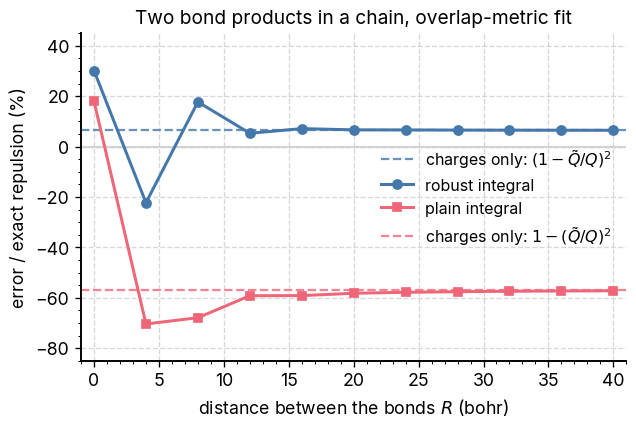

Model chain, s orbitals 4 bohr apart. Each bond density (the product of two neighbouring orbitals) is replaced by a deliberately crude fit with functions on the sites only. Errors are exact minus approximate.

Both curves go flat on the right, at very different heights. Could one number set both?

Far apart, only total charges should matter. Say the true bond charge is $Q$ and the fitted one $\tilde Q$. The plain integral repels fit against fit, so its relative error should be $1-(\tilde Q/Q)^2$. The robust integral is built so that its error is just leftover repelling leftover: $(1-\tilde Q/Q)^2$.

Test: blue levels off near 6.5%, and $\sqrt{0.065}\approx0.25$. The fit is off by a quarter of the charge, but the square hides the direction. Two candidates for salmon:

- $\tilde Q/Q=0.75$: $1-0.56=+0.44$
- $\tilde Q/Q=1.25$: $1-1.56=-0.56$

The right end of the salmon curve chooses. So blue gives the size of the charge error, salmon its sign, and the heights agree.

Closer in, one blue point lies below zero. Two equal leftover charges can't do that, since their product is a square. At that distance the repulsion must depend on how the leftover is spread out, not just on its total.